\section*{Question}

I keep meeting the phrase ``Hund's pairing'' in connection with the $d_{xz}/d_{yz}$ doublet of the iron pnictides, and I cannot see where the attraction is. The local interaction has the Kanamori form, with parameters $U$, $U'$ and $J$ that all look repulsive to me. How do I get the pair energies for $M$ degenerate orbitals, and when is one of them negative? How can two electrons form a spin triplet of even parity? And if that triplet is attractive, is there still a Cooper instability once the orbitals hybridise into two split bands?

\section*{Answer}

For $U'=U-2J$ a pair on one site has one of three energies: $U+(M-1)J$, $U-J$ or $U-3J$. The last belongs to the interorbital spin triplet, and Hund's pairing is pairing in this channel when $J>U/3$. The seven problems below derive these statements and apply them to a model of the doublet.

\textbf{Conventions.} Each site carries $M\ge2$ degenerate, real, orthonormal orbitals $\phi_a$ of the same parity. The operator $c^\dagger_{a\sigma}$ creates an electron of spin $\sigma$ in orbital $a$, and $n_a=n_{a\uparrow}+n_{a\downarrow}$. Pair energies are counted from twice the one-electron level, so a negative value means attraction. The Pauli matrices $\sigma_i$ act on spin, and for $M=2$ the Pauli matrices $\tau_i$ act on the orbitals.

\subsection*{Problem 1. The interaction as a map on matrices}

A spin-independent local interaction reads
\begin{equation}
H_{\rm int}=\frac12\sum_{abpq}\sum_{\sigma\sigma'}V_{ab,pq}\,
c^\dagger_{a\sigma}c^\dagger_{b\sigma'}c_{q\sigma'}c_{p\sigma}.
\label{eq:H}
\end{equation}
The Kanamori model has $V_{aa,aa}=U$ and, for $a\ne b$, $V_{ab,ab}=U'$ and $V_{ab,ba}=V_{aa,bb}=J$. All other elements are zero. Find how it acts on two electrons, and when it is invariant under real rotations of the orbitals.

\textbf{Solution.} For a potential $v$, the matrix elements are
\begin{equation}
V_{ab,pq}=\iint\phi_a(\mathbf r)\phi_b(\mathbf r')\,v(\mathbf r-\mathbf r')\,
\phi_p(\mathbf r)\phi_q(\mathbf r')\,d^3r\,d^3r'.
\label{eq:V}
\end{equation}
With real orbitals the exchange element $V_{ab,ba}$ and the pair-hopping element $V_{aa,bb}$ are the same integral, which is why they share the symbol $J$. Inserting the model's elements in \eqref{eq:H} gives
\begin{equation}
\begin{split}
H_{\rm int}={}&U\sum_a n_{a\uparrow}n_{a\downarrow}+U'\sum_{a<b}n_an_b
+J\sum_{a<b}\sum_{\sigma\sigma'}c^\dagger_{a\sigma}c^\dagger_{b\sigma'}c_{a\sigma'}c_{b\sigma}\\
&+J\sum_{a\ne b}c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}c_{b\downarrow}c_{b\uparrow}.
\end{split}
\end{equation}
Write a two-electron state as $A^\dagger|0\rangle$, with
\begin{equation}
A^\dagger=\frac1{\sqrt2}\sum_{ab\sigma\sigma'}\psi_{ab}\,\zeta_{\sigma\sigma'}\,
c^\dagger_{a\sigma}c^\dagger_{b\sigma'},
\qquad {\rm tr}\,\psi^\dagger\psi={\rm tr}\,\zeta^\dagger\zeta=1.
\end{equation}
Fermi statistics makes $\Psi=\psi\otimes\zeta$ antisymmetric. A spin singlet (antisymmetric $\zeta$) therefore has symmetric $\psi$, and a spin triplet (symmetric $\zeta$) has antisymmetric $\psi$.

Moving the annihilators of \eqref{eq:H} through $A^\dagger$ gives two equal terms, which cancel the factor $1/2$. The spin matrix is unchanged, and $\psi_{ab}$ becomes $\sum_{pq}V_{ab,pq}\psi_{pq}$. An off-diagonal entry becomes $U'\psi_{ab}+J\psi_{ba}$, and a diagonal entry becomes $U\psi_{aa}+J\sum_{p\ne a}\psi_{pp}$. Both cases are contained in
\begin{equation}
V\psi=U'\psi+J\psi^T+J\,({\rm tr}\,\psi)\,\mathbf 1+(U-U'-2J)\,{\rm diag}\,\psi,
\label{eq:map}
\end{equation}
where ${\rm diag}\,\psi$ is the diagonal part of $\psi$.

A rotation $O$ of the orbitals sends $\psi$ to $O\psi O^T$. The first three terms of \eqref{eq:map} commute with this operation. The last does not: a rotation by $\pi/4$ in the plane of two orbitals turns a traceless diagonal matrix in that plane into an off-diagonal one. Invariance thus holds if and only if
\begin{equation}
U'=U-2J.
\label{eq:rot}
\end{equation}

\subsection*{Problem 2. The pair-channel energies}

Diagonalise \eqref{eq:map}, count the states, and express $H_{\rm int}$ through the pair operators.

\textbf{Solution.} The matrices $\psi$ split into four families.

\begin{enumerate}
\item An antisymmetric $\psi$ has no diagonal part and obeys $\psi^T=-\psi$, so $V\psi=(U'-J)\psi$. There are $M(M-1)/2$ such matrices, each with three spin states. These are the interorbital triplets.
\item A symmetric $\psi$ with zero diagonal gives $V\psi=(U'+J)\psi$. These are the $M(M-1)/2$ interorbital singlets.
\item A diagonal, traceless $\psi$ gives $V\psi=(U-J)\psi$. These are $M-1$ intraorbital singlets.
\item The matrix $\psi=\mathbf 1/\sqrt M$ gives $V\psi=[U+(M-1)J]\psi$. In this symmetric intraorbital singlet, each orbital receives the hopping amplitude $J$ from the other $M-1$ orbitals with the same sign.
\end{enumerate}

The number of states is $M+2M(M-1)=M(2M-1)$. This equals the number of ways to place two electrons in $2M$ spin-orbitals, so the list is complete. Under \eqref{eq:rot} the second and third families merge, and
\begin{equation}
\boxed{\begin{aligned}
E_0&=U+(M-1)J &&\text{symmetric singlet, one state},\\
E_1&=U-J &&\text{other singlets, }(M-1)(M+2)/2\text{ states},\\
E_T&=U-3J &&\text{triplets, }3M(M-1)/2\text{ states}.
\end{aligned}}
\label{eq:levels}
\end{equation}
A normal-ordered two-body operator is fixed by its matrix elements between two-electron states. With an orthonormal set of eigenstates $A_\nu^\dagger|0\rangle$ we therefore have
\begin{equation}
H_{\rm int}=\sum_\nu E_\nu\,A_\nu^\dagger A_\nu
\label{eq:AA}
\end{equation}
at any filling. The two-electron energies are thus also the coupling constants of the pairing channels.

\subsection*{Problem 3. When is a channel attractive?}

Take $U>0$ and $U'=U-2J$. Find the values of $J$ for which some $E_\nu$ is negative. Can a potential $v\ge0$ in \eqref{eq:V} produce them?

\textbf{Solution.} The level spacings are $E_1-E_T=2J$ and $E_0-E_1=MJ$. For $J>0$ the order is $E_T<E_1<E_0$, and for $J<0$ it is reversed. The lowest level is therefore the triplet for positive $J$ and the symmetric singlet for negative, or inverted, $J$. Setting the lowest level below zero gives
\begin{equation}
\boxed{\;J>\frac U3\quad\text{(triplet)}\qquad\text{or}\qquad
J<-\frac U{M-1}\quad\text{(symmetric singlet)}.\;}
\label{eq:crit}
\end{equation}
The remaining singlets turn attractive for $J>U$, where the triplet already lies below them. Between the two thresholds of \eqref{eq:crit}, every term of \eqref{eq:AA} is a non-negative operator.

If the elements come from \eqref{eq:V}, each eigenvalue is an expectation value of $v$:
\begin{equation}
E_\nu=\iint v(\mathbf r-\mathbf r')\,
\Big|\sum_{ab}\psi^\nu_{ab}\phi_a(\mathbf r)\phi_b(\mathbf r')\Big|^2d^3r\,d^3r'.
\end{equation}
For $v\ge0$ this cannot be negative. The triplet wave function vanishes at $\mathbf r=\mathbf r'$, but its energy remains an average of a repulsive potential. Your suspicion is thus correct for the bare Coulomb interaction: to satisfy \eqref{eq:crit}, $U$ and $J$ must be effective parameters that contain another contribution.

\subsection*{Problem 4. Effective parameters that cross the thresholds}

Start from values $U_0$ and $J_0$ with $0<J_0<U_0/3$, and couple the site to bosonic modes $B_j$:
\begin{equation}
H_B=\sum_j\Big[\hbar\omega B_j^\dagger B_j+g_j(B_j+B_j^\dagger)Q_j\Big],
\qquad Q_j=\sum_{ab\sigma}(t_j)_{ab}\,c^\dagger_{a\sigma}c_{b\sigma}.
\end{equation}
Work to second order in $g_j$ and to leading order in the ratio of electronic energies to $\hbar\omega$. Treat (a) one mode with $t=\mathbf 1$, and (b) for $M=2$, two equally coupled modes with $t=\tau_x$ and $t=\tau_z$.

\textbf{Solution.} Emission and reabsorption of one quantum gives the energy $-\sum_jg_j^2Q_j^2/\hbar\omega$. The square $Q_j^2$ consists of a one-body term with matrix $t_j^2$ and twice the sum of $t_j\otimes t_j$ over pairs of electrons. Here $t_j^2=\mathbf 1$, so the first part shifts the one-electron level. The second changes the interaction by
\begin{equation}
\delta V\,\psi=-\sum_j\frac{2g_j^2}{\hbar\omega}\,t_j\psi\,t_j.
\end{equation}

(a) With $w=2g^2/\hbar\omega$, every channel drops by $w$. Hence $U=U_0-w$ and $J=J_0$: a mode that couples to the total charge reduces $U$ and leaves $J$ unchanged. The triplet is the first channel to turn attractive, at $w>U_0-3J_0$.

(b) With $u=2g^2/\hbar\omega$, the change is $-u(\tau_x\psi\tau_x+\tau_z\psi\tau_z)$. This equals $-2u\psi$ for $\psi\propto\mathbf 1$, zero for $\psi\propto\tau_x$ or $\tau_z$, and $+2u\psi$ for $\psi\propto\tau_y$. Comparison with \eqref{eq:levels} gives $U=U_0-u$ and $J=J_0-u$. These Jahn--Teller modes invert $J$ for $u>J_0$, and the symmetric singlet turns attractive at $u>(U_0+J_0)/2$.

In both cases the relation \eqref{eq:rot} is preserved.

\subsection*{Problem 5. Parity, binding and the BCS--BEC crossover}

Form a lattice of $N$ sites with the same dispersion $\epsilon_{\mathbf k}=\epsilon_{-\mathbf k}$ for every orbital and spin, without hybridisation. Let the density of states per site, orbital and spin be $1/W$ for $0<\epsilon<W$. For a channel with $E_\nu<0$, find the bound pair of zero total momentum and its parity. Then find the mean-field solution at zero temperature.

\textbf{Solution.} A pair of energy $-E_b$ has an amplitude $\Psi_{\mathbf k}$ that obeys
\begin{equation}
(2\epsilon_{\mathbf k}+E_b)\Psi_{\mathbf k}=-V\,\frac1N\sum_{\mathbf k'}\Psi_{\mathbf k'}.
\end{equation}
The kinetic term does not act on orbital or spin labels, so the channels decouple and $\Psi_{\mathbf k}\propto\Psi_\nu/(2\epsilon_{\mathbf k}+E_b)$. Summing over $\mathbf k$ gives
\begin{equation}
\frac W{|E_\nu|}=\int_0^W\frac{d\epsilon}{2\epsilon+E_b}
=\frac12\ln\Big(1+\frac{2W}{E_b}\Big),
\qquad E_b=\frac{2W}{e^{2W/|E_\nu|}-1}.
\label{eq:Eb}
\end{equation}
The amplitude is even in $\mathbf k$, and a product of two orbitals of the same parity is even. The pair therefore has even parity in every channel. In the triplet, the minus sign under exchange comes from the orbital matrix. In the symmetric singlet it comes from the spin, and $\psi\propto\mathbf 1$ is invariant under orbital rotations, so this channel is $s$-wave.

At finite density, decouple \eqref{eq:AA} in the channel $\nu$ and absorb the Hartree--Fock terms in the one-electron energies. The gap matrix is $\hat\Delta=\sqrt2\,E_\nu\langle A_\nu\rangle\Psi_\nu$. Choose $\Psi_\nu$ proportional to a unitary matrix. The symmetric singlet has this form for any $M$. For even $M$ so does a triplet with $\zeta\propto\sigma_x$ and with $\psi$ built from equal blocks $i\tau_y$.

Then $\hat\Delta\hat\Delta^\dagger=\Delta^2\mathbf 1$, the quasiparticle energy is $\mathcal E=\sqrt{(\epsilon-\mu)^2+\Delta^2}$, and the pair amplitude is $-\hat\Delta/2\mathcal E$. Define $\epsilon_F$ through the number of electrons per site, $n=2M\epsilon_F/W$. The gap and number equations are
\begin{equation}
\frac W{|E_\nu|}=\int_0^W\frac{d\epsilon}{2\mathcal E},
\qquad \epsilon_F=\frac12\int_0^W\Big(1-\frac{\epsilon-\mu}{\mathcal E}\Big)d\epsilon.
\end{equation}
Eliminate $E_\nu$ with \eqref{eq:Eb} and let $W\to\infty$ at fixed $E_b$ and $\epsilon_F$. The two equations become $\sqrt{\mu^2+\Delta^2}-\mu=E_b$ and $\sqrt{\mu^2+\Delta^2}+\mu=2\epsilon_F$, so
\begin{equation}
\mu=\epsilon_F-\frac{E_b}2,\qquad \Delta=\sqrt{2\epsilon_FE_b}.
\label{eq:cross}
\end{equation}
The chemical potential lies inside the band for $\epsilon_F>E_b/2$ (the BCS side) and below it for $\epsilon_F<E_b/2$ (the BEC side). The orbital structure enters through $E_\nu$, which sets $E_b$.

\subsection*{Problem 6. The $d_{xz}/d_{yz}$ doublet on one site}

Model the pnictide doublet by $\phi_x=xz\,f(r)$ and $\phi_y=yz\,f(r)$ on a square lattice with point group $D_{4h}$, with a potential $v$ that depends on distance alone. Classify the pairs. Evaluate their energies for the assumed values $U_0$ = 1.5 eV and $J_0$ = 0.25 eV, with an assumed charge mode of strength $w$ = 1.0 eV and an assumed bandwidth $W$ = 1.0 eV. All numerical results from here on belong to this model.

\textbf{Solution.} The mirror $x\to-x$ reverses $\phi_x$ and preserves $\phi_y$, so matrix elements with an odd number of $x$ labels vanish. A rotation about $z$ through any angle rotates the two orbitals into each other and preserves $v$. The interaction therefore has the Kanamori form with $U'=U-2J$.

Pairs with $S_z=0$ can be written $A^\dagger=\sum_{ab}\psi_{ab}c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}$. Apply $\psi\to O\psi O^T$ with $O=i\tau_y$ for the fourfold rotation and $O=-\tau_z$ for the mirror. The resulting signs fix the orbital symmetry:

\begin{center}
\begin{tabular}{llcccl}
$\sqrt2\,\psi$ & spin & rotation & mirror & label & energy\\ \hline
$\mathbf 1$ & singlet & $+$ & $+$ & $A_{1g}$ & $U+J$\\
$\tau_z$ & singlet & $-$ & $+$ & $B_{1g}$ & $U-J$\\
$\tau_x$ & singlet & $-$ & $-$ & $B_{2g}$ & $U-J$\\
$i\tau_y$ & triplet & $+$ & $-$ & $A_{2g}$ & $U-3J$
\end{tabular}
\end{center}

Attraction in the doublet thus requires $J>U/3$ or $J<-U$. Without the mode the triplet energy is 0.75 eV, which is the value that $w$ must exceed. With the mode, $U$ = 0.50 eV and $J/U$ = 0.50. The singlets remain repulsive, with $E_0$ = 0.75 eV and $E_1$ = 0.25 eV, while the triplet has $E_T$ = −0.25 eV.

For two identical bands, \eqref{eq:Eb} gives $E_b$ = 0.671 meV. By \eqref{eq:cross} the chemical potential reaches the band bottom at $n=2E_b/W$, which is 0.0013 electrons per site.

\subsection*{Problem 7. The doublet with split bands}

Give the doublet the one-electron Hamiltonian, measured from the chemical potential,
\begin{equation}
h_\sigma(\mathbf k)=\xi+\eta\,(\tau_z\cos2\theta+\tau_x\sin2\theta)+\sigma\lambda\,\tau_y,
\end{equation}
where $\sigma=\pm1$ and $\theta$ is the polar angle of $\mathbf k$. The constant $\eta$ describes hybridisation. The last term is the spin--orbit coupling, since $L_z=\hbar\tau_y$ in the doublet. Let the states be uniformly distributed in $\theta$ and in $-D<\xi<D$, with $D=W/2$, so that the doublet is half filled. Take a nonmagnetic normal state, $E_T<0<E_0,E_1$, and $R=\sqrt{\eta^2+\lambda^2}<D$. Find the mean-field transition temperature for pairs of zero total momentum.

\textbf{Solution.} Write $h_\uparrow=\xi+R\,\hat{\mathbf n}\cdot\boldsymbol\tau$. The band energies are $\xi_\pm=\xi\pm R$, the projectors are $P_\pm=(1\pm\hat{\mathbf n}\cdot\boldsymbol\tau)/2$, and $\hat n_y=\lambda/R\equiv\kappa$. Since $h_\downarrow(-\mathbf k)^T=h_\uparrow(\mathbf k)$, the kinetic energy acts on an $S_z=0$ pair as $h_\uparrow\psi+\psi h_\uparrow$. The component $P_s\psi P_{s'}$ thus has one electron in band $s$ and the other in band $s'$. For the orbital gap matrix $\hat\Delta$, the linearised BCS equation is
\begin{equation}
\hat\Delta=-V\sum_{ss'}\big\langle K_{ss'}P_s\hat\Delta P_{s'}\big\rangle,
\qquad
K_{ss'}=\frac{\tanh\frac{\xi_s}{2k_BT}+\tanh\frac{\xi_{s'}}{2k_BT}}{2(\xi_s+\xi_{s'})},
\end{equation}
where the brackets average over $\xi$ and $\theta$.

Expand $\hat\Delta$ in $\mathbf 1,\tau_x,\tau_y,\tau_z$. The terms that couple $\mathbf 1$ or $\tau_y$ to $\tau_x$ or $\tau_z$ are linear in $\cos2\theta$ or $\sin2\theta$ and average to zero. For the rest we need
\begin{equation}
P_\pm\tau_yP_\pm=\pm\kappa P_\pm,\qquad
{\rm tr}\,(\tau_yP_+\tau_yP_-)=1-\kappa^2.
\label{eq:proj}
\end{equation}
The triplet $\tau_y$ couples to the singlet $\mathbf 1$ through $\kappa\langle K_{++}-K_{--}\rangle/2$. This vanishes because the distribution of $\xi$ is symmetric. The singlets then have no solution of their own, since their energies and all $K_{ss'}$ are positive. The triplet equation is
\begin{equation}
\frac1{|E_T|}=\kappa^2\chi_{\rm intra}+(1-\kappa^2)\chi_{\rm inter},
\label{eq:gap}
\end{equation}
with $\chi_{\rm intra}=\langle K_{++}\rangle=\langle K_{--}\rangle$ and $\chi_{\rm inter}=\langle K_{+-}\rangle$.

Now take $k_BT\ll R$ and $k_BT\ll D-R$. The intraband term is the BCS integral with cutoffs $D+R$ and $D-R$ on the two sides of the Fermi level. The interband kernel tends to $1/(2|\xi|)$ for $|\xi|>R$ and to zero for $|\xi|<R$. With Euler's constant $\gamma$,
\begin{equation}
W\chi_{\rm intra}=\ln\frac{2e^\gamma\sqrt{D^2-R^2}}{\pi k_BT},
\qquad W\chi_{\rm inter}=\ln\frac DR.
\end{equation}

\emph{Without spin--orbit coupling}, $\kappa=0$ and the triplet pair is purely interband. The splitting cuts off the Cooper logarithm, and an instability at $T=0$ requires $|E_T|>W/\ln(D/\eta)$, that is,
\begin{equation}
J>\frac U3+\frac W{3\ln(D/\eta)}.
\label{eq:Jc}
\end{equation}

\emph{With spin--orbit coupling}, the intraband term diverges as $T\to0$, so \eqref{eq:gap} has a solution for any $E_T<0$. In the low-temperature range stated above it is
\begin{equation}
\boxed{\;k_BT_c=\frac{2e^\gamma}{\pi}\sqrt{D^2-R^2}\,
\exp\Big\{-\frac1{\kappa^2}\Big[\frac W{3J-U}-(1-\kappa^2)\ln\frac DR\Big]\Big\}.\;}
\label{eq:Tc}
\end{equation}
By \eqref{eq:proj}, a gap matrix $\Delta\tau_y$ gives the intraband gaps $+\kappa\Delta$ and $-\kappa\Delta$. They are independent of $\theta$ and have opposite signs on the two bands. The triplets with $S_z=\pm1$ have two electrons of equal spin in an antisymmetric orbital state, hence one in each band, and they gain no Cooper logarithm.

\emph{Numbers.} For $\eta=\lambda=0$ the parameters of Problem 6 give $k_BT_c=(2e^\gamma/\pi)De^{-W/|E_T|}$, or $T_c$ = 120 K. Now assume $\eta$ = 40 meV. At $\lambda=0$, \eqref{eq:Jc} demands $J$ above 0.299 eV. The model's $J$ = 0.25 eV falls short, although its local triplet is attractive.

With an assumed $\lambda$ = 30 meV, we have $R$ = 50 meV and an intraband weight $\kappa^2$ = 0.36. Equation \eqref{eq:Tc} gives $T_c$ = 5.86 K, so that $k_BT_c/R$ = 0.010. At this temperature the right side of \eqref{eq:gap}, evaluated with the full thermal kernels, is 4.0001 per eV, against 4.0000 per eV on the left. A smaller assumed $\lambda$ = 20 meV lowers $T_c$ to 0.21 K.

In this model of the doublet, $J>U/3$ makes the even-parity $A_{2g}$ triplet attractive, hybridisation removes its Cooper logarithm, and spin--orbit coupling restores that logarithm with the weight $\lambda^2/(\eta^2+\lambda^2)$.

The transition temperature falls steeply once $\lambda$ drops below $\eta$, while for $\lambda$ well above $\eta$ it recovers much of the 120 K of the unsplit bands. The curves show \eqref{eq:Tc} against $\lambda$ for $\eta$ = 20, 30 and 40 meV, with $E_T$ = −0.25 eV and $W$ = 1.0 eV held fixed. The local attraction is the same throughout, so the suppression comes from the band structure alone.

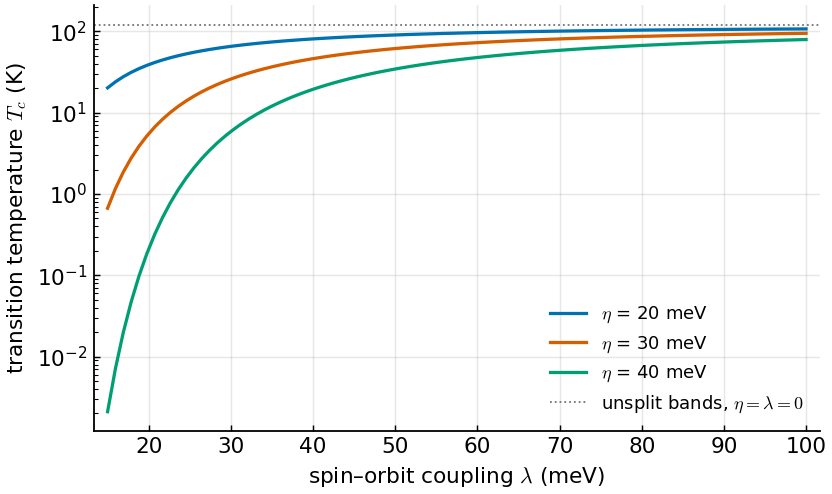

